Why is the two-phase C_V of a sealed fluid linear in volume, and what does the chemical potential have to do with the coexistence diameter?

QUESTION

Several rigid cells hold the same mass of the etch gas SF₆ but have different volumes. Just below the critical temperature T_c each cell contains liquid and vapour. Heating a cell changes the density of both phases and also moves molecules from one phase to the other. Why should the total heat capacity at constant volume, C_V, nevertheless be a straight line in the cell volume V at a given temperature? And if part of the critical divergence of C_V comes from the chemical potential, why does the mean of the liquid and vapour densities acquire a term |T − T_c|^(2β)?

ANSWER

The straight line follows from equilibrium thermodynamics. The diameter term needs a further premise about the critical point, stated in part 3.

1. The Yang-Yang relation

Premises and conventions:

• A closed, rigid cell of volume V holds N molecules of one substance.
• Liquid and vapour are both present and in equilibrium at temperature T. C_V is the heat capacity along such equilibrium states at fixed V and N.
• Interface, wall and gravity contributions are left out.
• μ is the chemical potential per molecule, and P is the pressure.
• A prime on P or μ means d/dT along the saturation line. The second derivatives exist at the temperature considered.

Step 1. Equilibrium requires μ_L(T,P) = μ_V(T,P). At given T this condition fixes the saturation pressure P(T), and with it the common chemical potential μ(T). Neither depends on how much liquid or vapour the cell contains.

Step 2. For each homogeneous phase i, Euler's theorem gives U_i = T S_i − P V_i + μ N_i. Its Helmholtz energy is therefore F_i = U_i − T S_i = μ N_i − P V_i. Adding the two phases, with N_L + N_V = N and V_L + V_V = V, gives

F(T,V,N) = N μ(T) − V P(T).

The amounts of the separate phases have dropped out.

Step 3. The entropy is S = −(∂F/∂T) at fixed V and N:

S = −N μ′ + V P′.

Step 4. Since C_V = T (∂S/∂T) at fixed V and N,

C_V = −N T μ″ + V T P″.

This is the Yang-Yang relation. At fixed T and N, both T P″ and −N T μ″ are constants, so C_V is linear in V. The slope is T P″, and the intercept at V = 0 is −N T μ″. The intercept is an extrapolation of the two-phase line, not the heat capacity of a cell of zero volume.

2. Where the transfer between phases went

The lever rule shows that evaporation and condensation are included. Let ρ_i be the number density of phase i and s_i its entropy per volume. The Gibbs-Duhem relation is dP = s_i dT + ρ_i dμ. Along saturation it gives

s_i = P′ − ρ_i μ′.

If the phases occupy volume fractions φ_L and φ_V, then φ_L + φ_V = 1 and φ_L ρ_L + φ_V ρ_V = N/V. Hence

S/V = φ_L s_L + φ_V s_V = P′ − (N/V) μ′.

This is the entropy of step 3. The fractions change on heating, but they enter S only through two sums that are fixed in a closed rigid cell.

Two cells with the same N, at the same T, therefore determine both curvatures. If their volumes are V₁ and V₂ and their heat capacities C₁ and C₂, then

P″ = (C₂ − C₁) / [T (V₂ − V₁)],
μ″ = −(C₁V₂ − C₂V₁) / [N T (V₂ − V₁)].

3. A critical point with pressure mixing

Suppose C_V diverges at the critical density ρ_c as T rises to T_c. At that density C_V/V = T (P″ − ρ_c μ″), so P″ and μ″ cannot both stay bounded. The share carried by μ is the Yang-Yang ratio

R = lim (−ρ_c μ″) / (P″ − ρ_c μ″), for T → T_c from below.

To connect R with the densities, take a simple form of complete scaling, in which pressure enters the ordering field. Define the dimensionless variables

t = (T − T_c)/T_c,
p = (P − P_c)/(ρ_c k_B T_c),
m = (μ − μ_c)/(k_B T_c),
ν = m + a t²/2.

The constant a supplies a regular background to the heat capacity. The premise is that

X = G(H,t), with X = p − ν − s₀t and H = ν − s₁t + k p.

Here s₀, s₁ and k are constants, with k > −1. Below T_c, write x = |t| = 1 − T/T_c. The line H = 0 is the saturation line, and on it

G(0,t) = A x^(2−α),
∂G/∂H = +b on the liquid side and −b on the vapour side, with b = B x^β.

The constants satisfy A > 0, B > 0, 0 < α < 1 and β > 0. Temperatures are close enough to T_c that b < 1 and |k| b < 1.

4. The curvatures

On the saturation line H = 0 gives ν = s₁t − k p. Inserting this into X = G(0,t) gives

(1 + k) p = (s₀ + s₁) t + A x^(2−α).

Write D for the second derivative of A x^(2−α) with respect to t. Because x = −t below T_c, two derivatives bring no change of sign:

D = A (2 − α)(1 − α) x^(−α).

With the subscript tt for d²/dt² along saturation,

p_tt = D/(1 + k),
m_tt = −k D/(1 + k) − a.

The second line uses m = s₁t − k p − a t²/2. Since P″ = ρ_c k_B p_tt/T_c and μ″ = k_B m_tt/T_c, the Yang-Yang relation becomes

C_V = N k_B (T/T_c) [ (V/V_c) D/(1 + k) + k D/(1 + k) + a ], with V_c = N/ρ_c.

At V = V_c the bracket is D + a, of which μ carries k D/(1 + k) + a. As x → 0, D grows without bound while a stays fixed, so

R = k/(1 + k).

A nonzero k and a nonzero μ share of the divergence are thus the same thing in this model. The background a can be removed by comparing two temperatures: the change of −m_tt divided by the change of p_tt − m_tt is again k/(1 + k).

5. The densities

The number density is ρ = (∂P/∂μ) at fixed T. In scaled variables r = ρ/ρ_c = (∂p/∂m) at fixed t. Differentiate X = G(H,t) with respect to m at fixed t. With g = ∂G/∂H this gives

r − 1 = g (1 + k r), so r = (1 + g)/(1 − k g).

Setting g = +b and g = −b gives the two coexisting phases:

r_L = (1 + b)/(1 − k b),
r_V = (1 − b)/(1 + k b).

Let d = (r_L + r_V)/2 be the diameter and w = (r_L − r_V)/2 the half-width. Putting both fractions over the common denominator 1 − k²b² gives

d = (1 + k b²)/(1 − k²b²),
d − 1 = k (1 + k) b²/(1 − k²b²),
w = (1 + k) b/(1 − k²b²).

Since b² = B² x^(2β), the leading term near T_c is

d − 1 → k (1 + k) B² |t|^(2β) = R B² |t|^(2β)/(1 − R)².

The last form uses k = R/(1 − R). This is the term asked about. Its coefficient vanishes if k = 0, which is also the condition for R = 0. If 2β < 1 and k ≠ 0, the slope of the diameter grows without bound as T → T_c, because the derivative of |t|^(2β) contains |t|^(2β−1).

Dividing d − 1 by w² removes B from the leading term:

(d − 1)/w² = R (1 − k²b²) → R.

So, within these premises, R can be read from heat capacities or from densities.

6. Numerical illustration: three SF₆ cells

Each cell holds 10 g of SF₆ with molecular mass 146.06 amu, so N = 4.12 × 10²². The temperature is 319.2 K, and the volumes are 12, 14 and 16 cm³.

The fluid is represented by a model whose parameters are all assumed: T_c = 320 K, ρ_c = 3 nm⁻³, α = 0.11, β = 0.325, A = 6, B = 1.6, k = 0.25 and a = 10. The results below belong to this model.

The distance from the critical point is x = 0.00250, and V_c = 13.7 cm³. The singular curvature is D = 19.5. With b = 0.228, the coexisting densities are

r_L = 1.30,
r_V = 0.730.

The cell densities lie between these values, so all three cells contain two phases:

V = 12 cm³: ρ/ρ_c = 1.15, C_V = 15.63 J/K
V = 14 cm³: ρ/ρ_c = 0.982, C_V = 16.92 J/K
V = 16 cm³: ρ/ρ_c = 0.859, C_V = 18.21 J/K

The volumes are equally spaced, and the middle heat capacity is the mean of the outer two. The slope is T P″ = 0.645 J/(K cm³), and the intercept is −N T μ″ = 7.89 J/K.

At the critical density, μ carries a fraction 0.471 of the whole C_V at this temperature. Its share of the divergence is smaller, R = 0.200, because the background a belongs entirely to the μ term.

The densities give d − 1 = 0.0163 and w = 0.286. Their combination (d − 1)/w² = 0.1993 lies within one percent of R. The same mixing constant k that gives μ its part of the diverging heat capacity has moved the diameter above the critical density.

For positive k the diameter bends down towards the critical density ever more steeply as T approaches T_c, while for k = 0 it stays at d = 1. The curves show d against T for three values of k, with T_c = 320 K, B = 1.6 and β = 0.325 held fixed.

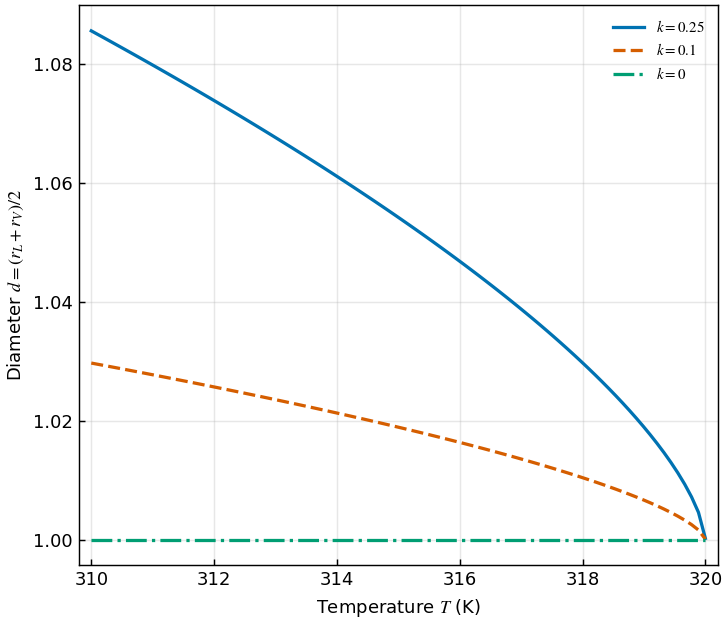

